\section*{Knudsen-layer jump and net evaporation flux into vacuum}

\subsection*{Premises and conventions}

A flat melt surface at temperature $T_s$ occupies $x=0$, and vapour fills $x>0$. The atomic mass is $m$, and $k$ is Boltzmann's constant. The saturated vapour is an ideal gas of pressure $p_s$ and density $n_s=p_s/(kT_s)$. Subscript $e$ marks the outer edge of the Knudsen layer, the thin region in which collisions bring the vapour to local equilibrium. Fluxes are positive along $+x$.

\begin{enumerate}
\item The vapour is monatomic, its collisions are elastic, and the layer is steady and planar.
\item Every atom that reaches the melt sticks. Emission depends on $T_s$ alone. Balance with saturated vapour then fixes the emitted atoms as the outgoing half of a Maxwellian with $n_s$ and $T_s$.
\item At the edge the vapour is a full Maxwellian with density $n_e$, temperature $T_e$ and drift velocity $u_e>0$.
\item Closure: atoms returning to the melt have the $v_x<0$ part of the edge distribution, multiplied by an unknown amplitude $\beta$.
\item Outside the layer the flow is steady and isentropic, in stream tubes whose area grows with distance. The pressure tends to zero downstream. The edge flow is not supersonic.
\end{enumerate}

Define
\begin{equation}
c_s=\sqrt{\frac{2kT_s}{m}},\quad c_e=\sqrt{\frac{2kT_e}{m}},\quad
S=\frac{u_e}{c_e},\quad \nu=\frac{n_e}{n_s},\quad \tau=\frac{c_e}{c_s}=\sqrt{\frac{T_e}{T_s}} .
\end{equation}
The sound speed is $a_e=\sqrt{5kT_e/(3m)}$, so the edge Mach number $M_e=u_e/a_e$ obeys
\begin{equation}
S=M_e\sqrt{5/6}.
\end{equation}

\subsection*{Distribution at the melt}

Premises 2 and 4 give, at $x=0$,
\begin{equation}
f=\begin{cases}
\dfrac{n_s}{\pi^{3/2}c_s^3}\,e^{-v^2/c_s^2}, & v_x>0,\\[2ex]
\dfrac{\beta n_e}{\pi^{3/2}c_e^3}\,
e^{-[(v_x-u_e)^2+v_y^2+v_z^2]/c_e^2}, & v_x<0 .
\end{cases}
\end{equation}
Elastic collisions conserve number, momentum and energy. In a steady planar layer, the integrals $\int v_x\psi f\,d^3v$ with $\psi=1,\ v_x,\ v^2$ are therefore independent of $x$. Equating their values at the melt and at the edge gives three equations for $\nu$, $\tau$ and $\beta$ at given $S$.

\subsection*{Half-range moments}

For the returning atoms put $w=v_x/c_e$. The transverse mean of $(v_y^2+v_z^2)/c_e^2$ is 1. The required positive moments are
\begin{align}
I_1&=\frac1{\sqrt\pi}\int_{-\infty}^{0}|w|\,e^{-(w-S)^2}dw,\\
I_2&=\frac1{\sqrt\pi}\int_{-\infty}^{0}w^2e^{-(w-S)^2}dw,\\
I_3&=\frac1{\sqrt\pi}\int_{-\infty}^{0}|w|(w^2+1)e^{-(w-S)^2}dw .
\end{align}
Substitute $t=S-w$, so that $|w|=t-S$ and $t$ runs from $S$ to $\infty$. With $A_j=\int_S^\infty t^je^{-t^2}dt$, integration by parts gives
\begin{equation}
\begin{aligned}
A_0&=\tfrac{\sqrt\pi}{2}\operatorname{erfc}S, & A_1&=\tfrac12e^{-S^2},\\
A_2&=\tfrac12\left(Se^{-S^2}+A_0\right), & A_3&=\tfrac12(S^2+1)e^{-S^2}.
\end{aligned}
\end{equation}
Expanding the powers of $t-S$ and collecting terms,
\begin{align}
I_1&=\frac{e^{-S^2}-\sqrt\pi\,S\operatorname{erfc}S}{2\sqrt\pi},\label{i1}\\
I_2&=\frac{(S^2+\frac12)\sqrt\pi\operatorname{erfc}S-Se^{-S^2}}{2\sqrt\pi},\label{i2}\\
I_3&=\frac{(S^2+2)e^{-S^2}-\sqrt\pi\,S(S^2+\frac52)\operatorname{erfc}S}{2\sqrt\pi}.\label{i3}
\end{align}

The emitted atoms contribute $n_sc_s/(2\sqrt\pi)$, $n_sc_s^2/4$ and $n_sc_s^3/\sqrt\pi$ to the three integrals. The edge Maxwellian gives $n_ec_eS$, $n_ec_e^2(S^2+\frac12)$ and $n_ec_e^3(S^3+\frac52S)$.

\subsection*{Three balances}

Returning atoms carry negative number and energy fluxes but a positive momentum flux, because the latter contains $v_x^2$. After division by $n_sc_s$, $n_sc_s^2$ and $n_sc_s^3$,
\begin{align}
\nu\tau\,(S+\beta I_1)&=\frac1{2\sqrt\pi},\label{mass}\\
\nu\tau^2\left(S^2+\tfrac12-\beta I_2\right)&=\frac14,\label{mom}\\
\nu\tau^3\left(S^3+\tfrac52S+\beta I_3\right)&=\frac1{\sqrt\pi}.\label{en}
\end{align}

\subsection*{Temperature jump}

Comparing the coefficients of $e^{-S^2}$ and $\operatorname{erfc}S$ in \eqref{i1}--\eqref{i3} gives
\begin{equation}
I_3=2I_1-SI_2 .\label{lin}
\end{equation}
Multiply \eqref{lin} by $\beta$ and insert $\beta I_1$, $\beta I_2$ and $\beta I_3$ from the balances:
\begin{equation}
\frac1{\sqrt\pi\,\nu\tau^3}-S^3-\frac52S
=\frac1{\sqrt\pi\,\nu\tau}-2S-S^3-\frac S2+\frac{S}{4\nu\tau^2}.
\end{equation}
The terms without $\nu$ cancel. Multiplication by $\sqrt\pi\,\nu\tau^3$ leaves
\begin{equation}
\tau^2+\frac{\sqrt\pi}{4}S\tau-1=0 .
\end{equation}
The product of the roots is $-1$, so one root is positive:
\begin{equation}
\boxed{\;\sqrt{\frac{T_e}{T_s}}=\tau=\sqrt{1+\frac{\pi S^2}{64}}-\frac{\sqrt\pi\,S}{8}\;}\label{tau}
\end{equation}

\subsection*{Density jump}

Number and momentum balance give
\begin{equation}
\beta I_1=\frac1{2\sqrt\pi\,\nu\tau}-S,\qquad
\beta I_2=S^2+\frac12-\frac1{4\nu\tau^2}.\label{bi}
\end{equation}
Since $(\beta I_1)I_2=(\beta I_2)I_1$,
\begin{equation}
\frac1\nu\left(\frac{I_2}{2\sqrt\pi\,\tau}+\frac{I_1}{4\tau^2}\right)
=SI_2+\left(S^2+\tfrac12\right)I_1 .
\end{equation}
On the right the $\operatorname{erfc}$ terms cancel, leaving $e^{-S^2}/(4\sqrt\pi)$. Hence
\begin{equation}
\nu=e^{S^2}\left(\frac{2I_2}{\tau}+\frac{\sqrt\pi\,I_1}{\tau^2}\right),
\end{equation}
or, written out,
\begin{equation}
\boxed{\begin{aligned}
\frac{n_e}{n_s}={}&\frac1\tau\left[\left(S^2+\tfrac12\right)e^{S^2}\operatorname{erfc}S-\frac S{\sqrt\pi}\right]\\
&+\frac1{2\tau^2}\left[1-\sqrt\pi\,S\,e^{S^2}\operatorname{erfc}S\right]
\end{aligned}}\label{nu}
\end{equation}
The integrand of $I_1$ is positive, so $I_1>0$ and the first part of \eqref{bi} determines $\beta$. The steps reverse: \eqref{nu} then restores \eqref{mom}, and \eqref{lin} with \eqref{tau} restores \eqref{en}. As $S\to0$, the formulas give $\tau,\nu,\beta\to1$, which is equilibrium with saturated vapour.

\subsection*{Net flux and return fraction}

The emitted number flux is
\begin{equation}
J_s=\frac{n_sc_s}{2\sqrt\pi}=\frac{p_s}{\sqrt{2\pi mkT_s}} .
\end{equation}
The net flux is $J=n_eu_e=n_sc_s\,\nu\tau S$. Therefore
\begin{equation}
\boxed{\;J=\varphi J_s,\qquad \varphi=2\sqrt\pi\,S\nu\tau\;}\label{phi}
\end{equation}
With unit sticking, the fraction of emitted atoms that returns and condenses is $1-\varphi$.

\subsection*{Vacuum selects sonic outflow}

Let $T$, $n$, $u$, $p$ and $M$ be local values in a stream tube of area $A$. Energy conservation keeps $u^2/2+5kT/(2m)$ constant. With $u^2=5M^2kT/(3m)$,
\begin{equation}
\frac T{T_e}=\frac{3+M_e^2}{3+M^2}.
\end{equation}
Isentropic flow has $n\propto T^{3/2}$ and $p\propto T^{5/2}$. Since $u\propto MT^{1/2}$, constancy of $nuA$ gives $A\propto1/(MT^2)$:
\begin{equation}
\frac A{A_e}=\frac{M_e}{M}\left(\frac{3+M^2}{3+M_e^2}\right)^2,\qquad
\frac{d\ln A}{dM}=\frac{3(M^2-1)}{M(M^2+3)} .\label{area}
\end{equation}

\begin{itemize}
\item If $M_e<1$, growing area makes $M$ fall. Then $T$ and $p$ rise above their edge values, which contradicts expansion into vacuum.
\item If $M_e=1$, growing area admits the branch with $M$ rising above 1. On it, $p/p_e=[4/(3+M^2)]^{5/2}\to0$ as $M\to\infty$.
\item $M_e>1$ is excluded by premise 5.
\end{itemize}
Hence $M_e=1$ and $S=\sqrt{5/6}$. Equations \eqref{tau}, \eqref{nu} and \eqref{phi} give the last row below. The other rows show the closure at subsonic edge speeds, which require a finite downstream pressure.

\begin{center}
\begin{tabular}{ccccc}
$M_e$ & $T_e/T_s$ & $n_e/n_s$ & $\varphi$ & $1-\varphi$\\ \hline
$1/4$ & 0.904 & 0.699 & 0.537 & 0.463\\
$1/2$ & 0.817 & 0.511 & 0.748 & 0.252\\
$3/4$ & 0.739 & 0.390 & 0.814 & 0.186\\
$1$ & 0.669 & 0.308 & 0.816 & 0.184
\end{tabular}
\end{center}

For vacuum, 18.4 percent of the emitted atoms return. The return amplitude is $\beta=$ 6.29.

The sonic state is selected by the outer flow, not by the condition $d\varphi/dM_e=0$. That condition has a root at $M_e=$ 0.879, a local maximum with $\varphi=$ 0.820, which exceeds the sonic value. The flux delivered into vacuum under premises 1--5 is $\varphi(M_e=1)J_s$.

The net flux fraction $\varphi$ levels off well before the edge flow becomes sonic, while $T_e/T_s$ and $n_e/n_s$ keep falling. The three ratios are plotted against $M_e$ for monatomic vapour and unit sticking, from equilibrium at $M_e=0$ to the vacuum case at $M_e=1$. The vertical line marks the shallow maximum of $\varphi$ at $M_e=$ 0.879.

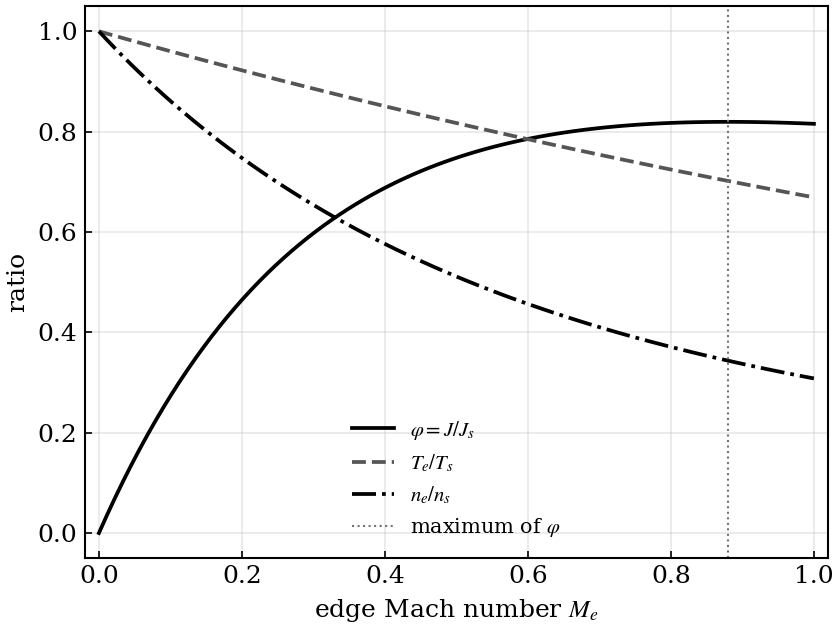

\subsection*{Illustration: vapour from a superheated silver melt}

Take silver atoms of mass 107.87 amu leaving a melt at $T_s=$ 2200 K. The saturation pressure is assumed to be 20000 Pa, so the fluxes and densities below belong to this model melt. The source is a uniformly heated disc of radius 5 mm.

\begin{enumerate}
\item Saturation density: $n_s=p_s/(kT_s)=$ 6.58 × 10²³ m$^{-3}$.
\item Emitted flux: $J_s=$ 1.08 × 10²⁶ m$^{-2}$\,s$^{-1}$.
\item Edge state: $T_e=$ 1470 K, $n_e=$ 2.03 × 10²³ m$^{-3}$ and $u_e=a_e=$ 435 m/s.
\item Net flux: $J=\varphi J_s=$ 8.82 × 10²⁵ m$^{-2}$\,s$^{-1}$. The product $n_eu_e$ gives the same value.
\item Mass loss from the disc: $\pi r^2mJ=$ 1.24 g/s.
\item Edge pressure: $p_e=n_ekT_e=$ 4120 Pa. The normal momentum flux is $p_e+mn_eu_e^2=\frac83p_e=$ 1.10 × 10⁴ Pa, or 0.550 of $p_s$.
\end{enumerate}

To compare the collision scale with the source, assume hard-sphere atoms of diameter $d=$ 0.3 nm. The equilibrium mean free path at the edge is
\begin{equation}
\lambda_e=\frac1{\sqrt2\,\pi d^2n_e},
\end{equation}
which equals 0.0123 mm. It is less than one hundredth of the disc radius, consistent in this model with a collisional layer thin compared with the source.

The model melt therefore loses 1.24 g/s into vacuum. Counting the emitted flux alone would give 1.52 g/s; the difference is the vapour that returns and condenses.